CLASSICAL, WIGNER–KIRKWOOD AND FINITE-BEAD AVERAGES OF A PHONON-DEPENDENT LEVEL

PREMISES AND CONVENTIONS

An electronic level depends on the coordinate x of one normal mode with mass M and angular frequency ω > 0:

E(x) = E₀ + b x + g x², with real constants b and g ≠ 0.

The mode is harmonic, with H = p²/(2M) + V(x) and V(x) = ½Mω²x². It is in thermal equilibrium at temperature T > 0, with β = 1/(k_B T). The averaged level is

⟨E⟩ = Tr[e^(−βH) E(x)] / Tr[e^(−βH)].

The constants M, ω, b and g do not depend on T. The shift is Δ = ⟨E⟩ − E₀. Two abbreviations are used, where P is a positive whole number, the number of beads:

y = βħω/2, z = y/P = βħω/(2P).

A prime on a function of x means d/dx. The subscript "cl" marks classical averages, "WK" Wigner–Kirkwood averages through order ħ², and "P" averages with P beads. Averages without a subscript are the quantum averages defined above.

STATEMENT

In each of the four treatments the shift is g times the mean square displacement.

Quantum:
(1) ⟨x²⟩ = [ħ/(2Mω)] coth y.

Classical:
(2) ⟨x²⟩_cl = 1/(βMω²), and ⟨x²⟩/⟨x²⟩_cl = y coth y > 1.

Wigner–Kirkwood:
(3) ⟨x²⟩_WK = 1/(βMω²) + βħ²/(12M) > ⟨x²⟩.

Path integral with P beads:
(4) ⟨x²⟩_P = [1/(βM)] Σ_k 1/(ω² + ω_k²), ω_k = [2P/(βħ)] sin(kπ/P), k = 0, …, P−1.

The sum has the closed form
(5) ⟨x²⟩_P = [ħ/(2Mω)] coth(Pu)/cosh u, with sinh u = z and u > 0.

The relative error ε_P = ⟨x²⟩_P/⟨x²⟩ − 1 obeys, for every P and every T > 0,
(6) −(βħω)²/(8P²) < ε_P < 0.

The lower bound is also the leading error at low temperature, when y → ∞ at fixed z and z is then made small. At fixed y and large P the leading error is
(7) ε_P ≈ −[(βħω)²/(8P²)] [1 − 2y/(3 sinh 2y)].

PROOF

Step 1. Quantum average.

H is even in x, so ⟨x⟩ = 0 and the linear term of E(x) drops out. This leaves Δ = g⟨x²⟩. In the oscillator state n the virial theorem makes the mean potential energy half the total energy:

½Mω²⟨n|x²|n⟩ = ½ħω(n + ½), so ⟨n|x²|n⟩ = [ħ/(Mω)](n + ½).

The Boltzmann weights are proportional to qⁿ with q = e^(−2y). The geometric series gives the mean quantum number q/(1−q) = 1/(e^(2y) − 1). Adding ½ gives ½ coth y, which proves (1).

Step 2. Classical average.

In the classical phase-space average the momentum integral cancels between numerator and denominator. The position density is proportional to exp(−βMω²x²/2), a Gaussian centred at zero with variance 1/(βMω²). Dividing (1) by this variance gives (βħω/2) coth y = y coth y. The function y − tanh y vanishes at y = 0 and has the derivative tanh² y, which is positive for y > 0. Hence tanh y < y and y coth y > 1. The classical treatment therefore underestimates the magnitude of the shift at every temperature. This proves (2).

Step 3. Wigner–Kirkwood density.

For this step let V be any smooth confining potential for which the integrals below converge and the boundary terms vanish. Inserting plane waves gives the diagonal density

⟨x|e^(−βH)|x⟩ = ∫ dp/(2πħ) e^(−ipx/ħ) [e^(−βH) e^(ipx/ħ)].

Write the bracket as e^(ipx/ħ) e^(−β(p²/(2M) + V)) w(x, p, β), with w = 1 at β = 0. The bracket, as a function of β, satisfies ∂/∂β = −H. Carrying out the derivatives and cancelling the common factors leaves

∂w/∂β = (iħp/M)(w′ − βV′w) + [ħ²/(2M)](w″ − 2βV′w′ − βV″w + β²V′²w).

Set w = 1 + ħw₁ + ħ²w₂ + … and collect powers of ħ. The first order is

∂w₁/∂β = −ipβV′/M, so w₁ = −ipβ²V′/(2M).

The second order is

∂w₂/∂β = (ip/M)(w₁′ − βV′w₁) + (β²V′² − βV″)/(2M).

Inserting w₁ and integrating from 0 to β gives

w₂ = p²β³V″/(6M²) − p²β⁴V′²/(8M²) − β²V″/(4M) + β³V′²/(6M).

The p integral carries the Gaussian weight e^(−βp²/(2M)). It removes w₁, which is odd in p, and replaces p² by M/β. The coefficients of β²V″/M add to 1/6 − 1/4 = −1/12, and those of β³V′²/M add to −1/8 + 1/6 = 1/24. Through order ħ² the position density is therefore

(8) n(x) ∝ e^(−βV) {1 + [β²ħ²/(12M)] (½βV′² − V″)}.

Step 4. Wigner–Kirkwood average of a level.

Let φ = ½βV′² − V″. Normalising (8) and keeping order ħ² gives

⟨E⟩_WK = ⟨E⟩_cl + [β²ħ²/(12M)] (⟨Eφ⟩_cl − ⟨E⟩_cl⟨φ⟩_cl).

Since βV′e^(−βV) = −(e^(−βV))′, integration by parts gives

⟨βEV′²⟩_cl = ⟨E′V′⟩_cl + ⟨EV″⟩_cl and ⟨E′V′⟩_cl = ⟨E″⟩_cl/β.

Hence ⟨Eφ⟩_cl = ½⟨E″⟩_cl/β − ½⟨EV″⟩_cl. The choice E = 1 gives ⟨φ⟩_cl = −½⟨V″⟩_cl. The result is

(9) ⟨E⟩_WK = ⟨E⟩_cl + [βħ²/(24M)]⟨E″⟩_cl − [β²ħ²/(24M)] (⟨EV″⟩_cl − ⟨E⟩_cl⟨V″⟩_cl).

For the harmonic mode V″ = Mω² is constant and the last bracket vanishes. Since E″/2 = g, the correction to the level is gβħ²/(12M), which is the equality in (3).

To compare with the quantum average, divide (3) by the classical value: ⟨x²⟩_WK/⟨x²⟩_cl = 1 + y²/3. The partial-fraction series of the hyperbolic cotangent is

y coth y = 1 + 2y² Σ_m 1/(y² + m²π²), m = 1, 2, ….

Each term is smaller than 1/(m²π²), and Σ_m 1/m² = π²/6. Hence y coth y < 1 + y²/3, which proves the inequality in (3). The difference between the two sides is

2y⁴ Σ_m 1/[m²π²(y² + m²π²)].

Since Σ_m 1/m⁴ converges, this difference approaches (2y⁴/π⁴) Σ_m 1/m⁴ for small y. The quantum shift thus lies between the classical and the Wigner–Kirkwood shifts. As T → 0 the classical shift vanishes, the quantum shift tends to għ/(2Mω), and the magnitude of the Wigner–Kirkwood shift grows as 1/T.

Step 5. Path integral with P beads.

The finite-bead average replaces e^(−βH) by the product

[e^(−τp²/(2M)) e^(−τV)]^P, τ = β/P.

The position matrix element of the kinetic factor is a Gaussian integral over p:

⟨x|e^(−τp²/(2M))|x′⟩ = [M/(2πħ²τ)]^(1/2) exp[−M(x − x′)²/(2ħ²τ)].

Inserting a complete set of positions between the factors turns the trace into an integral over x₁, …, x_P with x_(P+1) = x₁. With Ω = P/(βħ) the weight is

exp{−[βM/(2P)] Σ_j [ω²x_j² + Ω²(x_(j+1) − x_j)²]}.

The level enters as E(x₁), because E(x) is diagonal in position. The weight has the form exp(−½ Σ K_ij x_i x_j) with the matrix

K = (βM/P)[ω² + Ω²(2 − S − Sᵀ)],

where S is the cyclic shift by one bead. The vectors with components e^(2πijk/P), where i is here the imaginary unit, are eigenvectors of S and Sᵀ. On them 2 − S − Sᵀ has the eigenvalue 2 − 2cos(2πk/P) = 4 sin²(kπ/P). The eigenvalues of K are therefore (βM/P)(ω² + ω_k²), with ω_k = [2P/(βħ)] sin(kπ/P).

The weight is even, so ⟨x₁⟩_P = 0. For a Gaussian weight ⟨x₁²⟩ is the first diagonal element of K⁻¹. All beads are equivalent under the cyclic shift, so this element equals the trace of K⁻¹ divided by P:

⟨x²⟩_P = (1/P) Σ_k P/[βM(ω² + ω_k²)].

This is (4). For P = 1 the k = 0 term is the whole sum, and the result is the classical value.

Step 6. Closed form of the sum.

Since ω = 2Ωz and z = sinh u, the denominators in (4) are

ω² + ω_k² = 4Ω²[sinh²u + sin²(kπ/P)].

Let Q = e^(2u) and θ_k = 2πk/P. Then

4[sinh²u + sin²(kπ/P)] = 2cosh 2u − 2cos θ_k = Q⁻¹(Q − e^(iθ_k))(Q − e^(−iθ_k)).

The numbers e^(iθ_k) are the P roots of unity, so the product over k is

Π_k 4[sinh²u + sin²(kπ/P)] = Q^(−P)(Q^P − 1)² = 4 sinh²(Pu).

Taking the logarithm and differentiating with respect to u gives

Σ_k sinh 2u/[sinh²u + sin²(kπ/P)] = 2P coth(Pu).

Inserting this sum in (4), with 4Ω² = 4P²/(β²ħ²) and sinh 2u = 2 sinh u cosh u, gives

⟨x²⟩_P = [βħ²/(4MP)] coth(Pu)/(sinh u cosh u).

Replacing sinh u by βħω/(2P) yields (5). For P → ∞ at fixed y, u → 0 and Pu → y, so (5) tends to (1).

Step 7. Bounds on the error.

From (5) and (1), with y = P sinh u,

(10) 1 + ε_P = tanh(P sinh u)/[tanh(Pu) cosh u].

Upper bound. The function tanh(a)/a decreases for a > 0, because its derivative has the sign of a − sinh a cosh a. Since sinh u > u,

tanh(P sinh u) < (sinh u/u) tanh(Pu).

Also sinh u/u < cosh u, because tanh u < u. Together these give 1 + ε_P < 1.

Lower bound. Since P sinh u > Pu, the ratio of the two hyperbolic tangents in (10) exceeds 1. Hence

1 + ε_P > 1/cosh u = (1 + z²)^(−1/2) > 1 − z²/2.

The last inequality holds because (1 + a)^(−1/2) is strictly convex and lies above its tangent at a = 0. With z²/2 = (βħω)²/(8P²) this proves (6).

Step 8. Leading errors.

Low temperature. Let y → ∞ at fixed z. Then Pu → ∞, both hyperbolic tangents in (10) tend to 1, and

ε_P → (1 + z²)^(−1/2) − 1 = −z²/2 + O(z⁴).

The leading term is −(βħω)²/(8P²). In this limit the error depends on z alone, so a fixed relative error requires P proportional to 1/T.

If instead P is held fixed while T → 0, then z → ∞, coth(Pu) → 1 and cosh u/z → 1. Equation (5) then approaches P/(βMω²), which is P times the classical value. It vanishes linearly with T, and the zero-point shift is lost.

Fixed temperature. For large P at fixed y, u = z − z³/6 + …, so Pu = y − y³/(6P²) + …. The two factors of (5) become

coth(Pu) = coth y + y³/(6P² sinh²y) + …, 1/cosh u = 1 − y²/(2P²) + ….

Dividing their product by coth y gives

ε_P = −y²/(2P²) + y³/(6P² sinh y cosh y) + ….

With sinh y cosh y = ½ sinh 2y this is (7). For y → 0 the second bracket in (7) tends to 2/3, and for y → ∞ it tends to 1. This completes the proof.

ILLUSTRATION: A ONE-MODE MODEL OF SILICON AT 100 AND 600 K

The mode takes the compiled transverse-optical wavenumber of silicon, 517 cm⁻¹ (300 K, Ioffe Institute). The harmonic model keeps this value at both temperatures. The quantum energy is ħω = 64.1 meV. The coupling enters through the zero-point shift Δ₀ = għ/(2Mω), for which the model assumes 10 meV. The shifts below are results of this model.

The parameter y is 3.72 at 100 K and 0.620 at 600 K. The four treatments become

quantum: Δ = Δ₀ coth y
classical: Δ_cl = Δ₀/y
Wigner–Kirkwood: Δ_WK = (Δ₀/y)(1 + y²/3)
P beads: Δ_P = Δ₀ coth(Pu)/cosh u, sinh u = y/P.

Shift in meV:

Treatment | 100 K | 600 K
Classical (P = 1) | 2.69 | 16.13
P = 2 | 4.77 | 17.55
P = 4 | 7.34 | 17.99
P = 8 | 9.08 | 18.11
P = 16 | 9.75 | 18.14
P = 32 | 9.95 | 18.15
Wigner–Kirkwood | 15.09 | 18.20
Quantum | 10.01 | 18.15

The quantum shift exceeds the classical one by the factor y coth y, which is 3.72 at 100 K and 1.12 at 600 K. The Wigner–Kirkwood shift is too large by 50.7 % at the lower temperature and by 0.281 % at the higher one.

The plot below shows the shift against temperature in the four treatments, with the wavenumber fixed at 517 cm⁻¹ and Δ₀ at 10 meV. On cooling, the quantum shift levels off at Δ₀, while the classical shift continues to fall and the Wigner–Kirkwood shift turns upward. The path-integral curve with P = 16 follows the quantum one to lower temperatures than that with P = 4.

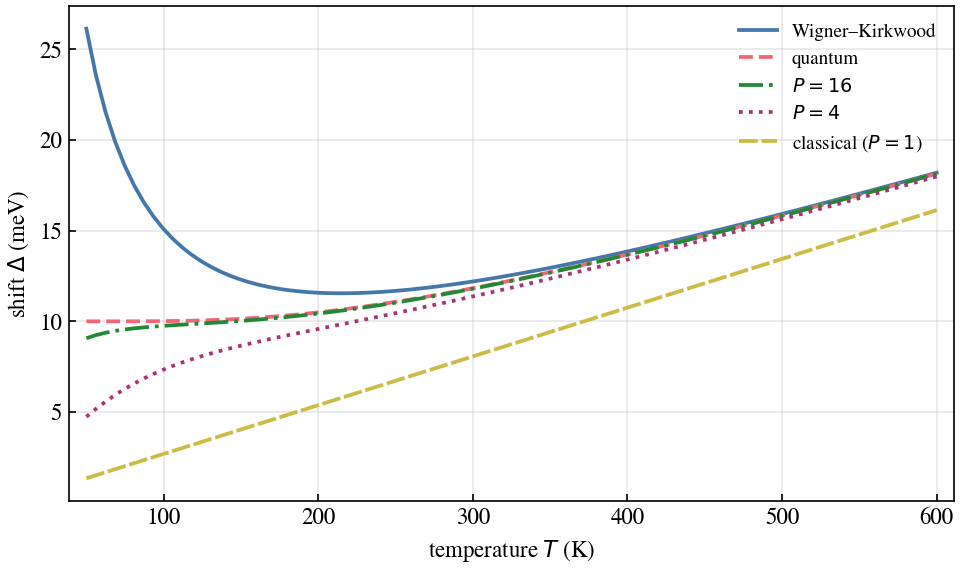

At 100 K and P = 32 the relative error from (5) is −0.667 %, and the low-temperature expression −(βħω)²/(8P²) gives −0.675 %. At 600 K and P = 32 the error from (5) is −0.0139 %, and (7) gives −0.0139 %.

By (6), a relative error below δ in magnitude is guaranteed when P ≥ βħω/√(8δ). For δ = 0.01 the smallest whole numbers that meet this condition are P = 27 at 100 K and P = 5 at 600 K. Equation (5) then gives errors of −0.933 % and −0.561 %.